\section*{Couplings of a lattice superconductor from gauge-dependent averages}

\paragraph{Model.}
Take a finite piece of the $d$-dimensional hypercubic lattice, with at most $z\le 2d$ links per site. Site $x$ carries the phase $\phi_x$ of a superconducting grain. Link $xy$ carries a compact vector potential $\theta_{xy}=-\theta_{yx}$. All angles are integrated over one period with weight $e^{S}$,
\begin{equation}
S=\beta\sum_p\cos\theta_p+\kappa\sum_{\langle xy\rangle}\cos\chi_{xy}
+h\sum_{\langle xy\rangle}\cos\theta_{xy}+j\sum_x\cos\phi_x .
\end{equation}
Here $\chi_{xy}=\theta_{xy}+\phi_x-\phi_y$, and $\theta_p$ is the sum of the link angles around plaquette $p$. The magnetic stiffness $\beta$, the Josephson coupling $\kappa$ and the sources $h,j\ge0$ are in units of $k_BT$.

\paragraph{Problem.}
The following values, made for this exercise, represent simulations of one plaquette: a ring of four grains, $z=2$. The errors are independent standard deviations. With $h=0$ and unknown $j$,
\begin{equation}
\begin{aligned}
m&=\langle\cos\phi_x\rangle=0.2427\pm0.0005,\\
a&=\langle\cos\theta_{xy}\rangle=0.0437\pm0.0005,\\
P&=\langle\cos\theta_p\rangle=0.588\pm0.002.
\end{aligned}
\end{equation}
With $j=0$ and unknown $h$, the link average is $b=\langle\cos\theta_{xy}\rangle=0.150\pm0.001$. Find $j$, $\beta$ and $\kappa$ with their errors, and a lower bound on $h$ that is independent of the couplings.

\paragraph{Elitzur's theorem.}
Let $I_n$ be the modified Bessel functions and $u(r)=I_1(r)/I_0(r)$, the mean of $\cos\alpha$ under the weight $e^{r\cos\alpha}$. Its derivative
\begin{equation}
u'(r)=1-u/r-u^2
\end{equation}
is the variance of $\cos\alpha$, so $u$ increases. Comparing the power series of $I_1$ and $I_0$ term by term gives $u(r)\le r/2$ for $r\ge0$.

Make a gauge transformation at a single site: $\phi_x\to\phi_x-\alpha$, and $\theta_{xy}\to\theta_{xy}+\alpha$ for all neighbours $y$. The measure and all $\chi_{xy}$ and $\theta_p$ are unchanged. The part of $S$ that depends on $\alpha$ is $\mathrm{Re}(we^{i\alpha})$, with
\begin{equation}
w=h\sum_y e^{i\theta_{xy}}+je^{-i\phi_x},\qquad |w|\le zh+j .
\end{equation}
Since the measure is invariant, an observable may be replaced by its weighted mean over $\alpha$:
\begin{equation}
\langle e^{i\theta_{xy}}\rangle
=\left\langle e^{i\theta_{xy}}\,
\frac{\int d\alpha\,e^{i\alpha}e^{\mathrm{Re}(we^{i\alpha})}}{\int d\alpha\,e^{\mathrm{Re}(we^{i\alpha})}}\right\rangle
=\left\langle e^{i(\theta_{xy}-\arg w)}\,u(|w|)\right\rangle .
\end{equation}
The same step applies to $e^{-i\phi_x}$. Hence
\begin{equation}\label{bound}
|\langle e^{i\theta_{xy}}\rangle|,\ |\langle e^{i\phi_x}\rangle|\le u(zh+j)\le dh+j/2 .
\end{equation}
The bound contains neither the volume nor $\beta$ nor $\kappa$. Both averages therefore vanish as $h,j\to0$, even if the infinite-volume limit is taken first.

For the $Z_2$ theory restrict all angles, including $\alpha$, to $0$ and $\pi$. Then $w$ is real and the mean of $e^{i\alpha}$ is $\tanh w$. At $j=0$ the link variable $\sigma_{xy}=e^{i\theta_{xy}}$ obeys $|\langle\sigma_{xy}\rangle|\le\tanh(2dh)$.

\paragraph{Forward map.}
Return to U(1) and set $h=0$. Change variables from $\theta_{xy}$ to $\chi_{xy}$ at fixed phases; the Jacobian is 1. The phases cancel around a plaquette, so $\theta_p$ is the sum of the $\chi_{xy}$. The weight factorises: each $\phi_x$ is independent of all other variables, with weight $e^{j\cos\phi_x}$. Using $\theta_{xy}=\chi_{xy}-\phi_x+\phi_y$,
\begin{equation}\label{forward}
m=u(j),\qquad a=Lm^2,\qquad L=\langle\cos\chi_{xy}\rangle .
\end{equation}
On any such lattice $m$ thus saturates \eqref{bound} and carries no information on the couplings. The invariant averages $L$ and $P$ do not depend on $j$.

On the ring, insert $e^{\beta\cos\theta_p}=\sum_nI_n(\beta)e^{in\theta_p}$. Each of the four integrals $\int d\chi/2\pi$ gives $I_n(\kappa)$, which leaves a sum over one dual integer:
\begin{equation}\label{dual}
Z=\sum_{n=-\infty}^{\infty}I_n(\beta)I_n(\kappa)^4,\qquad
P=\partial_\beta\ln Z,\qquad 4L=\partial_\kappa\ln Z .
\end{equation}

\paragraph{Inversion.}
Equation \eqref{forward} gives $j=0.500$ and $L=a/m^2=0.742$.

The Hessian $H$ of $\ln Z$ in $(\beta,\kappa)$ is the covariance matrix of $\cos\theta_p$ and $\sum\cos\chi_{xy}$. No nontrivial linear combination of these is constant, so $H$ is positive definite. Thus $\ln Z$ is strictly convex, and \eqref{dual} has at most one solution for given $P$ and $L$. Solving numerically with $|n|\le6$ gives $\beta=0.996$ and $\kappa=2.015$. At this point
\begin{equation}
G=H^{-1}=\begin{pmatrix}4.42&-0.82\\ -0.82&1.81\end{pmatrix}.
\end{equation}

For the run with $j=0$, \eqref{bound} requires $b\le u(2h)$. Hence $h\ge h_{\min}=\tfrac12u^{-1}(b)$, whatever the couplings.

\paragraph{Errors.}
Work to first order in the data errors, and write $s_X$ for the standard deviation of $X$. Varying \eqref{forward} and \eqref{dual},
\begin{equation}
\delta j=\frac{\delta m}{u'(j)},\qquad
\delta L=\frac{\delta a}{m^2}-\frac{2L\,\delta m}{m},\qquad
\begin{pmatrix}\delta\beta\\ \delta\kappa\end{pmatrix}
=G\begin{pmatrix}\delta P\\ 4\,\delta L\end{pmatrix}.
\end{equation}
Likewise $\delta h_{\min}=\delta b/[2u'(2h_{\min})]$. Independent errors add in quadrature, and $\delta L$ is independent of $\delta P$:
\begin{equation}\label{errors}
\begin{aligned}
s_L^2&=s_a^2/m^4+4L^2s_m^2/m^2,\\
s_\beta^2&=G_{11}^2s_P^2+16\,G_{12}^2s_L^2,\\
s_\kappa^2&=G_{12}^2s_P^2+16\,G_{22}^2s_L^2,\\
\mathrm{cov}(\beta,\kappa)&=G_{12}\left(G_{11}s_P^2+16\,G_{22}s_L^2\right).
\end{aligned}
\end{equation}
The data give $s_L=0.009$ and
\begin{equation}
\begin{aligned}
j&=0.500\pm0.001,&\qquad h_{\min}&=0.152\pm0.001,\\
\beta&=1.00\pm0.03,&\qquad \kappa&=2.02\pm0.07.
\end{aligned}
\end{equation}
The correlation coefficient of $\beta$ and $\kappa$ is $-0.97$. The reading $a$ supplies 88\% of the variance of $\kappa$.

\paragraph{Weak source.}
By \eqref{bound}, $m\le j/2$. Equation \eqref{errors} then gives
\begin{equation}
s_L\ge\frac{4s_a}{j^2},\qquad s_\kappa\ge\frac{16\,G_{22}\,s_a}{j^2}.
\end{equation}
At fixed couplings and fixed $s_a$, these errors diverge as the source is removed. With $j$ ten times smaller and the same absolute data errors, $s_L=0.80$, larger than $L$ itself. A direct reading of the gauge-invariant $L$ avoids the factor $1/m^2$ and, together with $P$, fixes both couplings at $j=0$.

The errors $s_L$ and $s_\kappa$ obtained from $m$, $a$ and $P$ rise steeply as the source weakens and merge with their $1/j^2$ bounds; $s_L$ reaches $L$ itself near $j=0.052$, about a tenth of the source behind the data. The curves show \eqref{errors} with $m=u(j)$, at fixed $\beta=1.00$ and $\kappa=2.02$ and with the data errors held at $s_m=0.0005$, $s_a=0.0005$ and $s_P=0.002$.

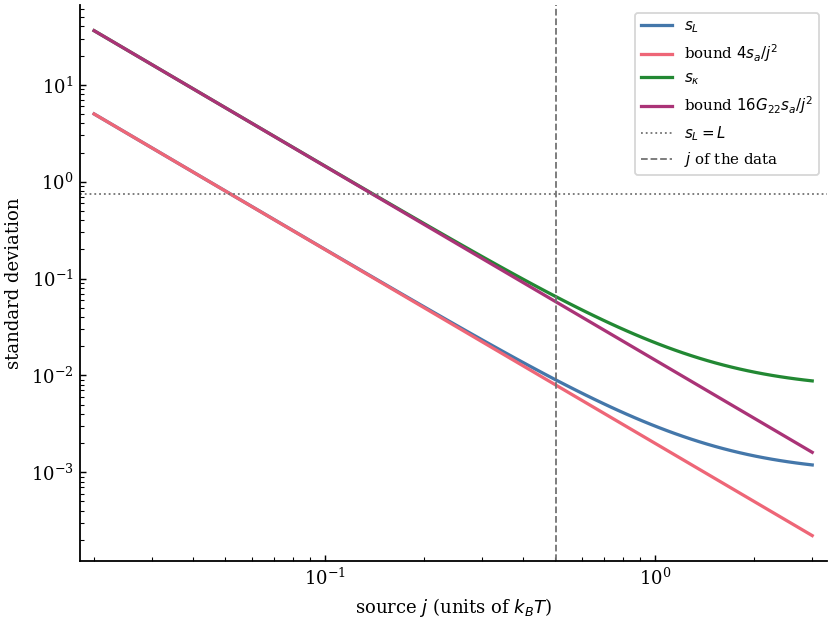

